# Weighing a sphere with two modes of a string: a wrong solution and its repair

## Problem

A polystyrene sphere lands on an aluminium string suspended on a chip. Both are treated as a model. The string is uniform, perfectly flexible, undamped and fixed at both ends. It vibrates with small amplitude in one plane, under a tension $S$ that the sphere does not change. The sphere is a point mass $m$ that moves with the string at a distance $x$ from one end.

The assumed parameters are a length $L$ of 200 µm, a string mass $M$ of 2 × 10⁻¹³ kg and a fundamental frequency $f_1$ of 500 kHz. All numerical results belong to this model. With $y$ the coordinate along the string, the unloaded modes have the shapes $\sin(n\pi y/L)$ and the frequencies

$$f_n=nf_1,\qquad f_1=\frac12\sqrt{\frac{S}{ML}}.$$

The readings of the exercise are:

| Mode $n$ | Unloaded frequency $f_n$ (kHz) | Drop $\Delta_n$ on loading (Hz) |
|---|---|---|
| 1 | 500 | 654.4 |
| 2 | 1000 | 1803.1 |
| 3 | 1500 | 285.8 |

Find $m$ and $x$ from the first two modes, to first order in $m/M$. Check the answer with the third mode.

**Conventions.** If $f_n'$ is the loaded frequency, the absolute drop is $\Delta_n=f_n-f_n'$ and the fractional drop is $d_n=\Delta_n/f_n$. Write $\mu=m/M$ and $\theta=\pi x/L$. The positions $x$ and $L-x$ are mirror images with the same frequencies, so $x$ is measured from the nearer end and $0<\theta\le\pi/2$.

## The attempt (wrong)

**This attempt contains a faulty line, and its answer is wrong.** Its results carry the subscript w.

**Line 1.** In mode $n$, with amplitude $A$ and angular frequency $\omega$, the peak kinetic energy of the string is $\tfrac14M\omega^2A^2$. The sphere adds $\tfrac12m\omega^2A^2\sin^2n\theta$, so the modal mass is multiplied by $1+2\mu\sin^2n\theta$.

**Line 2.** At fixed stiffness the frequency varies as the inverse square root of the modal mass. To first order the fundamental therefore obeys

$$\frac{\Delta_1}{f_1}=\mu\sin^2\theta .$$

**Line 3.** "The frequency drops are in the ratio of the squared mode shapes at the sphere":

$$\frac{\Delta_n}{\Delta_1}=\frac{\sin^2n\theta_{\rm w}}{\sin^2\theta_{\rm w}},\qquad\text{so}\qquad \cos^2\theta_{\rm w}=\frac{\Delta_2}{4\Delta_1}.$$

**Line 4.** The readings give $\cos^2\theta_{\rm w}$ = 0.689. Line 2 then yields

$$\mu_{\rm w}=\frac{\Delta_1}{f_1\sin^2\theta_{\rm w}}=\frac{4\Delta_1^2}{f_1(4\Delta_1-\Delta_2)}.$$

**Wrong answer:** $m_{\rm w}$ = 8.41 × 10⁻¹⁶ kg at $x_{\rm w}$ = 37.7 µm.

## The symptom

The mass is positive and the position lies on the string. Two unknowns were fitted to two readings, however, so those readings cannot test the rule that was used. The third reading can.

Since $\sin3\theta/\sin\theta=4\cos^2\theta-1$, Line 3 predicts

$$\Delta_{3,\rm w}=\Delta_1\left(\frac{\Delta_2}{\Delta_1}-1\right)^2=\frac{(\Delta_2-\Delta_1)^2}{\Delta_1}.$$

This is 2016 Hz, against a reading of 285.8 Hz: too large by a factor of 7.1. The attempt puts the sphere near the antinode of mode 3 at $L/6$, although mode 3 shows the smallest drop of the three.

The prediction contains neither $M$ nor $L$, so a wrong string mass or length cannot explain the disagreement. It follows from Line 3 and a trigonometric identity, which locates the fault.

## The faulty line

**Line 3 uses absolute frequency shifts where fractional ones belong.** Line 1 gives the factor by which the modal mass is multiplied, and hence the factor by which the frequency is multiplied. The squared mode shape therefore fixes the fractional drop $d_n$. The absolute drop $\Delta_n=f_nd_n$ carries the frequency of its own mode as well:

$$\frac{\Delta_2}{\Delta_1}=\frac{f_2}{f_1}\,\frac{d_2}{d_1}=2\,\frac{d_2}{d_1}.$$

Line 3 loses the factor $f_2/f_1=2$. It amounts to dividing every drop by $f_1$, which doubles $d_2$ and triples $d_3$. Lines 1 and 2 are sound, and Line 4 inherits the error.

## The mended derivation

**Step 1: the loaded string.** On each side of the sphere the displacement is sinusoidal with wavenumber $k$, where $\omega^2=SLk^2/M$. A shape that vanishes at both ends and is continuous at $y=x$ is

$$u(y)=\begin{cases}B\sin ky\,\sin k(L-x), & y\le x,\\ B\sin kx\,\sin k(L-y), & y\ge x.\end{cases}$$

Its slope jumps at the sphere by $u'(x^+)-u'(x^-)=-Bk\sin kL$. Newton's second law for the sphere reads

$$S\,[u'(x^+)-u'(x^-)]=-m\omega^2u(x).$$

With $z=kL$ and $\xi=x/L$, this becomes the frequency equation

$$\sin z=\mu z\,\sin(z\xi)\,\sin\big(z(1-\xi)\big). \tag{1}$$

It is unchanged by $\xi\to1-\xi$, which confirms the mirror symmetry.

**Step 2: first order in the mass.** The frequency is proportional to $z$, and the unloaded roots are $n\pi$, so the loaded roots are $z_n=n\pi(1-d_n)$. For $n\pi\mu\ll1$, the left side of (1) is $(-1)^{n+1}n\pi d_n$ to first order, and the right side is $(-1)^{n+1}n\pi\mu\sin^2n\theta$. Hence

$$d_n=\mu\sin^2n\theta. \tag{2}$$

**Step 3: inversion.** For the first two modes, $d_1=\mu\sin^2\theta$ and $d_2=4\mu\sin^2\theta\cos^2\theta$. Their ratio gives the position, and $\mu=d_1/(1-\cos^2\theta)$ then gives the mass:

$$\boxed{\cos^2\frac{\pi x}{L}=\frac{d_2}{4d_1},\qquad \frac mM=\frac{4d_1^2}{4d_1-d_2}} \tag{3}$$

These results hold for the model string to first order in $\mu$, and they require $d_1>0$ and $0\le d_2<4d_1$.

**Step 4: numbers.** The fractional drops are $d_1$ = 0.001309 and $d_2$ = 0.001803. They give $\cos^2\theta$ = 0.344 and $\mu$ = 0.00200. The expansion parameter for the highest mode used is $3\pi\mu$ = 0.019, as small as Step 2 requires.

**Correct answer:** $m$ = 3.99 × 10⁻¹⁶ kg at $x$ = 60.1 µm from the nearer end. Measured from the other end, the position is 139.9 µm; the frequencies do not tell which end is the nearer.

**Step 5: the third mode.** Equation (2) gives $d_3=d_1(4\cos^2\theta-1)^2$, that is,

$$d_3=\frac{(d_2-d_1)^2}{d_1}.$$

The predicted drop $3f_1d_3$ is 280.0 Hz, which is 2.0 % below the reading.

This remainder comes from the expansion in Step 2. Solving (1) without expansion for $\mu$ and $\xi$, with $z_1$ and $z_2$ taken from the readings, gives $m$ = 4.00 × 10⁻¹⁶ kg and $x$ = 60.0 µm. The third root of (1) then corresponds to a drop of 285.9 Hz, against the reading of 285.8 Hz.

## The size of the error

Insert $\Delta_1=f_1d_1$ and $\Delta_2=2f_1d_2$ into Lines 3 and 4, and use (2):

$$\cos^2\theta_{\rm w}=2\cos^2\theta,\qquad \frac{m_{\rm w}}{m}=\frac{\sin^2\theta}{1-2\cos^2\theta}=1+\frac{\cos^2\theta}{1-2\cos^2\theta}. \tag{4}$$

Neither expression contains $\mu$, so a lighter sphere suffers the same relative error. For the given readings:

| Quantity | Wrong attempt | Mended, from (3) |
|---|---|---|
| $\cos^2(\pi x/L)$ | 0.689 | 0.344 |
| Distance from the nearer end (µm) | 37.7 | 60.1 |
| Mass (kg) | 8.41 × 10⁻¹⁶ | 3.99 × 10⁻¹⁶ |
| Predicted $\Delta_3$ (Hz) | 2016 | 280.0 |

The slip makes the sphere too heavy by a factor of 2.11, an error of 111 %, and places it 22.4 µm too close to the support. By comparison, the first-order mass from (3) differs from the unexpanded solution of (1) by 0.18 %.

Equation (4) also shows how the error depends on where the sphere lands:

- At $x=L/2$ the sphere sits on the node of mode 2, so $\Delta_2=0$ and both methods give the same mass and position. With only the first two modes, a trial with a centred sphere cannot reveal the slip.
- For $L/4<x<L/2$ the wrong answer looks admissible, but the mass is too large. A sphere at $L/3$ is reported at $L/4$ with $3/2$ of its mass.
- As $x$ falls towards $L/4$, the wrong mass grows without bound.
- For $0<x<L/4$ the attempt gives $\cos^2\theta_{\rm w}>1$ and a negative mass, so the slip shows without a third mode.

The plot below shows the ratio $m_{\rm w}/m$ from (4) against the true position, from just above $L/4$ to $L/2$; to first order it is the same for every $\mu$. The ratio equals 1 for a centred sphere and rises ever more steeply as $x$ falls towards $L/4$. The sphere of the exercise, marked at $x/L$ = 0.30, comes out too heavy by a factor of 2.11.

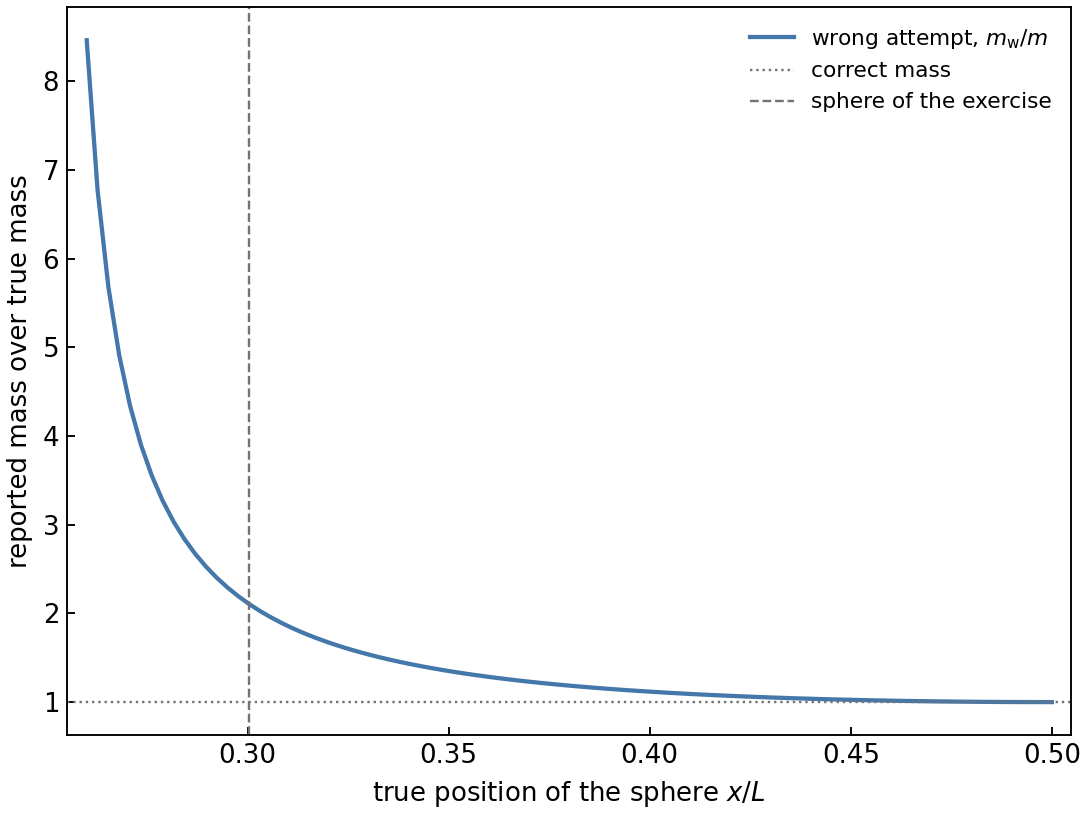

